# Shot-noise spectrum of a diffusion-smoothed Si–SiO2 interface

Thermal oxidation removes silicon in discrete reaction events. Their random positions roughen the interface, while oxidant diffusion smooths it, because silicon lying farther from the oxidant source is oxidized more slowly. This tutorial derives the height spectrum at which the two effects balance:

$$
S(q)=\frac{W}{2}\left(\frac{D}{k}+\frac1q\right),\qquad qX\gg1,\quad \frac{kX}{D}\gg1 .
$$

Here $W$ is the silicon volume removed by one event, $D$ the oxidant diffusivity in the oxide, $k$ the interface reaction coefficient, $X$ the oxide thickness and $q$ the lateral wavenumber. The oxidation speed does not appear.

## 1. Premises and conventions

**Geometry.** The outer oxide surface is the plane $z=0$. Silicon lies at $z>X(t)+h(\mathbf r,t)$, where $\mathbf r$ is the lateral position and $h$ has zero lateral mean. Positive $h$ thus means that the interface has advanced farther than average into the silicon. The origin moves with the outer surface, which is taken to stay flat.

**Oxidant transport.** The oxidant concentration $c$ is quasi-steady, and advection by the moving oxide is left out, so that $\nabla^2c=0$ in the oxide. The concentration at the outer surface is fixed at $C_*$. At the interface the diffusive flux equals the mean reaction flux:

$$
-D\,\frac{\partial c}{\partial n}=kc,
$$

with the normal $n$ pointing into the silicon. Both $D$ and $k$ are uniform and do not depend on interface slope, curvature or stress.

**Reaction events.** One oxidant molecule accounts for a silicon volume $\Omega$. An event consumes $M$ molecules and removes the volume $W=M\Omega$. For a given interface shape, events occur independently, with the rate $kc/M$ per unit interface area. In this rate, $c$ is the mean interface concentration belonging to that shape. An event therefore influences later events through the changed shape; the temporary oxidant depletion left by an individual event is not included. This is the meaning of independent events in the model.

**Resolved heights.** The height $h$ contains modes up to a chosen largest wavenumber. Its slopes and the products $q|h|$ are small, so the smoothing rate is calculated to first order in $h$. Coupling to finer, unresolved modes is left out. The lateral size of an event is small compared with $1/q$, so each event acts as a point source for the resolved modes.

**Spectrum.** On a periodic area $A$, define

$$
h_{\mathbf q}=\int_A h(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}\,d^2r,
\qquad
S(q)=\frac{\langle |h_{\mathbf q}|^2\rangle}{A}.
$$

The area is large enough for the mean thickness $X$ to be treated as deterministic. With this convention $S$ has the dimension length to the fourth power, and the mean-square height is

$$
\langle h^2\rangle=\int\frac{d^2q}{(2\pi)^2}S(q)
=\frac1{2\pi}\int qS(q)\,dq .
$$

## 2. The flat interface

For $h=0$ the concentration depends on $z$ alone. Laplace's equation then gives a linear profile,

$$
c_0(z)=C_*-Gz .
$$

The interface condition is $DG=k(C_*-GX)$. Solving it for the gradient gives

$$
G=\frac{kC_*}{D+kX},
\qquad
c_0(X)=\frac{DG}{k}=\frac{C_*}{1+kX/D}.
$$

The events remove a silicon volume $W(kc_0/M)=\Omega kc_0$ per unit area and time. The mean speed of the interface into the silicon is therefore

$$
v=\Omega k c_0(X)=\Omega DG .
$$

This speed falls as the oxide thickens. The derivation below allows for that change.

## 3. How diffusion smooths one mode

Consider a small corrugation $h=a\cos(qx)$. Write the concentration as $c=c_0+c_1$, where $c_1$ is of first order in $a$. The correction obeys Laplace's equation and vanishes at $z=0$, so it has the form

$$
c_1=B\sinh(qz)\cos(qx).
$$

The interface condition must be evaluated at $z=X+h$. To first order, the concentration there is

$$
c(X+h)=c_0(X)-Gh+c_1(X).
$$

The term $-Gh$ states that an advanced part of the interface sits farther down the concentration gradient. The term $c_1$ is the response of the diffusion field.

The tilt of the normal changes the normal derivative of $c_0$ in second order. The derivative of $c_0$ along $z$ is the constant $-G$, so moving the evaluation point does not change it. The first-order part of the interface condition is therefore

$$
-D\frac{\partial c_1}{\partial z}\bigg|_{X}=k\,[c_1(X)-Gh].
$$

The hyperbolic sine gives $\partial c_1/\partial z=q\coth(qX)\,c_1$ at $z=X$. Substitution leads to

$$
c_1(X)=\frac{kGh}{k+Dq\coth(qX)} .
$$

The total change in concentration at the interface follows by subtracting $Gh$:

$$
c_1(X)-Gh=-Gh\,\frac{Dq\coth(qX)}{k+Dq\coth(qX)} .
$$

Multiplication by $\Omega k$ gives the change in local speed. The difference between normal speed and speed along $z$ is of second order in the slope. With $v=\Omega DG$,

$$
\delta v=-v\,\frac{kq\coth(qX)}{k+Dq\coth(qX)}\,h .
$$

Dividing numerator and denominator by $kq\coth(qX)$ brings this into a compact form:

$$
\delta v=-\gamma_q h,\qquad
\gamma_q=\frac{v}{L_q},\qquad
L_q=\frac Dk+\frac{\tanh(qX)}q .
$$

Since $\gamma_q$ is positive, an advanced region slows down and a lagging region catches up. The length $L_q$ is the depth of silicon that must be consumed, at fixed $X$, for the mean amplitude of the mode to fall by a factor $e$.

The two terms of $L_q$ act like resistances in series. The first, $D/k$, comes from the finite reaction coefficient. The second comes from lateral and vertical diffusion around the corrugation. The equations are linear and isotropic in the lateral plane, so the same result holds for every Fourier mode with $|\mathbf q|=q$.

## 4. How events roughen the mode

An event at $\mathbf r_j$ moves a small patch of the interface into the silicon. The integral of the height change over the patch is $W$. For a nonzero wavevector, the Fourier amplitude changes by

$$
\Delta h_{\mathbf q}=We^{-i\mathbf q\cdot\mathbf r_j}.
$$

Subtracting the mean height affects the mode $q=0$ and leaves this change unaltered. The squared amplitude changes by

$$
\Delta |h_{\mathbf q}|^2
=2\,\mathrm{Re}\!\left(h_{\mathbf q}^*We^{-i\mathbf q\cdot\mathbf r_j}\right)+W^2 .
$$

The first term depends on where the event falls relative to the existing corrugation. The second is positive for every event.

The event rate per unit projected area is $[v+\delta v(\mathbf r)]/W$. Multiplying the change per event by this rate and integrating over the area gives the expected rate of change for the present shape:

$$
2\,\mathrm{Re}\!\left(h_{\mathbf q}^*\int_A(v+\delta v)e^{-i\mathbf q\cdot\mathbf r}d^2r\right)
+W\int_A(v+\delta v)\,d^2r .
$$

Three integrals are needed:

- The uniform speed $v$ has no Fourier component at $\mathbf q\ne0$.
- The Fourier component of $\delta v$ is $-\gamma_qh_{\mathbf q}$.
- The area integral of $\delta v$ vanishes in first order, because $h$ has zero mean.

Averaging over the possible shapes then yields

$$
\frac{d}{dt}\langle |h_{\mathbf q}|^2\rangle
=-2\gamma_q\langle |h_{\mathbf q}|^2\rangle+WvA .
$$

Division by $A$ gives the equation for the spectrum:

$$
\frac{dS}{dt}=-\frac{2v}{L_q}S+Wv .
$$

The factor 2 arises because $S$ is quadratic in the amplitude. The source $Wv$ is the event rate per area, $v/W$, times the squared event volume, $W^2$. At a fixed mean speed, larger events are rarer but produce more noise.

## 5. Why the oxidation speed drops out

Let $s$ be the mean depth of silicon consumed since the start of oxidation, so that $ds=v\,dt$. Changing the variable from time to depth gives

$$
\frac{dS}{ds}=-\frac{2S}{L_q}+W .
$$

The speed has cancelled, even when it varies with time. At fixed $W$ and $L_q$, a higher oxidation speed raises the noise produced per unit time and the smoothing rate by the same factor. At equal consumed depth, two oxidation histories have the same spectrum if their $D/k$, $W$, initial spectrum and thickness as a function of $s$ agree.

For a thick oxide, $\tanh(qX)$ tends to 1 and $L_q$ tends to

$$
L_\infty=\frac Dk+\frac1q .
$$

The balance $dS/ds=0$ then gives

$$
S_\infty(q)=\frac{WL_\infty}{2}=\frac W2\left(\frac Dk+\frac1q\right).
$$

It remains to show that the growing interface has enough depth available to reach this value.

## 6. Why the thick-oxide modes reach the balance

Start from bare silicon. Let $\beta$ be the volume of oxide formed per volume of silicon consumed, so that $X=\beta s$. If the initial interface is flat, $S(0)=0$, and the linear equation has the solution

$$
S(s)=W\int_0^s
\exp\!\left[-2\int_{s'}^s\frac{du}{L_q(u)}\right]ds' .
$$

Each contribution is noise created at depth $s'$ and damped between $s'$ and $s$. Upper and lower bounds follow from bounds on $L_q$.

**Upper bound.** Since $\tanh(qX)\le1$, the length $L_q$ never exceeds $L_\infty$. Replacing $L_q$ by $L_\infty$ weakens the damping and raises the integral:

$$
S(s)\le W\int_0^s e^{-2(s-s')/L_\infty}ds'
=S_\infty\left(1-e^{-2s/L_\infty}\right)<S_\infty .
$$

**Lower bound.** Keep the noise created during the second half of the consumed depth. The thickness is then at least $X/2$, where $X$ denotes the final thickness. Define $\tau=\tanh(qX/2)$. In this interval

$$
L_q\ge\frac Dk+\frac{\tau}{q}\ge\tau L_\infty ,
$$

where the last step uses $\tau\le1$. Replacing $L_q$ by the smaller length $\tau L_\infty$ strengthens the damping and lowers the integral:

$$
S(s)\ge W\int_{s/2}^{s}e^{-2(s-s')/(\tau L_\infty)}ds'
=\tau S_\infty\left(1-e^{-s/(\tau L_\infty)}\right).
$$

Because $\tau\le1$, the exponential can be replaced by the larger $e^{-s/L_\infty}$. The two bounds together read

$$
\tanh\!\left(\frac{qX}{2}\right)\left(1-e^{-s/L_\infty}\right)
\le\frac{S(s)}{S_\infty}\le1 .
$$

The exponent can be written in terms of the two thickness conditions:

$$
\frac{s}{L_\infty}
=\frac{1}{\beta}\left(\frac{D}{kX}+\frac1{qX}\right)^{-1}.
$$

At fixed $\beta$, large $kX/D$ and large $qX$ make this exponent large. Large $qX$ also brings the hyperbolic tangent to 1. The lower bound thus approaches 1, and the spectrum converges to $S_\infty$.

An initially rough interface adds the term $S(0)\exp[-2\int_0^s du/L_q]$. It is at most $S(0)e^{-2s/L_\infty}$, so a fixed initial spectrum is forgotten in the same limit. This establishes the result stated at the beginning.

## 7. Reading the spectrum

The wavenumber $q=k/D$ separates two regimes. At this wavenumber the two terms are equal and $S=WD/k$.

- For $qD/k\gg1$, the spectrum tends to the constant $WD/(2k)$. The reaction coefficient limits the smoothing, and $\gamma_q$ tends to $vk/D$ independently of wavelength.
- For $qD/k\ll1$, while $qX\gg1$, the spectrum tends to $W/(2q)$. Diffusion limits the smoothing, and $\gamma_q$ tends to $vq$.

The condition $kX/D\gg1$ places the crossover wavenumber inside the range $qX\gg1$. Both regimes can then occur in one oxide.

The crossover between diffusion-limited and reaction-limited smoothing is plotted here for the thick-oxide spectrum, with $S$ in units of $WD/k$ against $qD/k$, so that one curve serves all values of $W$ and $D/k$. The spectrum follows $W/(2q)$ at small $q$ and levels off at $WD/(2k)$ at large $q$. The two limits meet at $q=k/D$, where each gives half of the full spectrum.

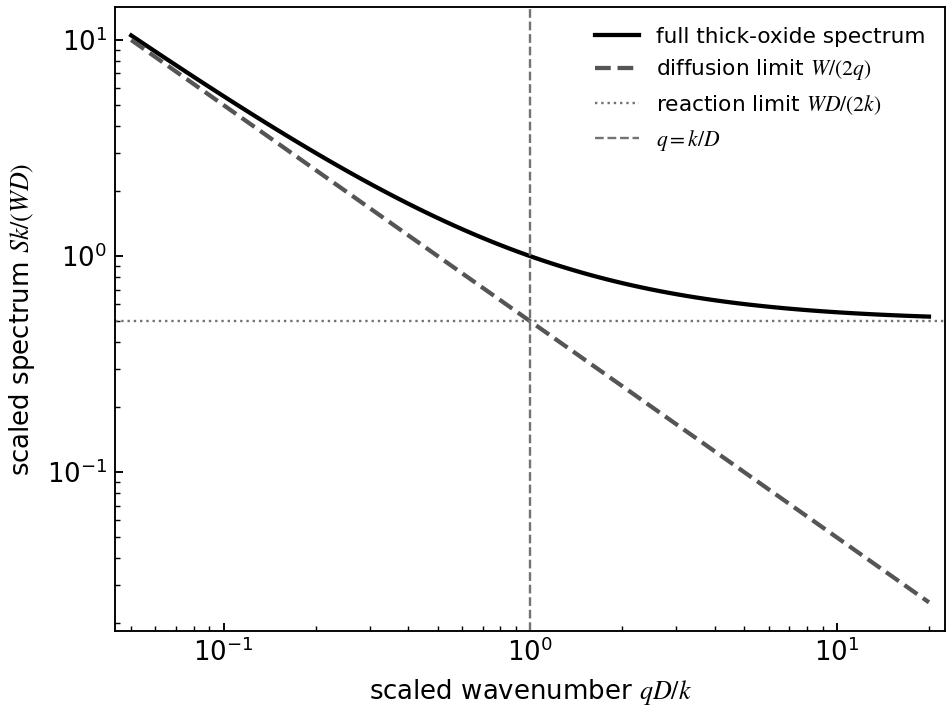

The two model parameters can be separated by multiplying the spectrum by $q$:

$$
qS(q)=\frac W2+\frac{WD}{2k}\,q .
$$

A plot of $qS$ against $q$ is a straight line. Twice its intercept is $W$, and its slope divided by its intercept is $D/k$. Changing $C_*$ at fixed $D$, $k$ and $W$ changes the speed in proportion but leaves this line in place.

The roughness in a band $q_1<q<q_2$ follows from the convention for $S$:

$$
\sigma^2=\frac1{2\pi}\int_{q_1}^{q_2}qS\,dq
=\frac{W}{4\pi}\left[\frac{D}{2k}(q_2^2-q_1^2)+q_2-q_1\right].
$$

The slope of a mode carries an additional factor $q$, so the mean-square slope in the same band is

$$
\langle|\nabla h|^2\rangle=\frac1{2\pi}\int_{q_1}^{q_2}q^3S\,dq
=\frac{W}{4\pi}\left[\frac{D}{4k}(q_2^4-q_1^4)+\frac{q_2^3-q_1^3}{3}\right].
$$

The second expression tests the small-slope premise for the chosen band.

## 8. Numerical illustration: cooperative removal of 10 atoms

Consider a model oxide grown from flat, bare silicon to $X=$ 1000 nm. Each cooperative event removes 10 silicon atoms. The assumed parameters are an atomic volume of 0.02 nm³, a length $D/k$ of 50 nm and a volume ratio $\beta$ of 2.2. The resolved wavelengths run from 20 nm to 200 nm.

The event volume is the number of atoms times the atomic volume:

$$
W=\text{0.200}\ \mathrm{nm^3}.
$$

The thickness conditions are met with $kX/D=$ 20 and, at the longest wavelength, $qX=$ 31.4. With $q=2\pi/\lambda$, the spectrum at the two ends of the band is:

| Wavelength $\lambda$ (nm) | $1/q$ (nm) | $D/k+1/q$ (nm) | $S$ (nm⁴) |
|---|---|---|---|
| 200 | 31.8 | 81.8 | 8.18 |
| 20 | 3.18 | 53.2 | 5.32 |

The consumed silicon depth is $s=X/\beta=$ 455 nm. At the longest wavelength, the lower bound of Section 6 guarantees that the spectrum has reached at least 99.6 percent of its limiting value. Shorter wavelengths have a larger $qX$ and a smaller $L_\infty$, so their lower bounds are higher.

The band formula gives an rms roughness of 0.208 nm. The corresponding rms slope is 0.0458, which satisfies the small-slope premise for the resolved heights. For a compact event of linear size $W^{1/3}$, the product $qW^{1/3}$ is 0.184 at the shortest wavelength, so the event is small compared with $1/q$ throughout the band.

Doubling $C_*$ in this model doubles the oxidation speed at each thickness. The spectrum in the table and the rms roughness remain the same, because $W$ and $D/k$ have not changed.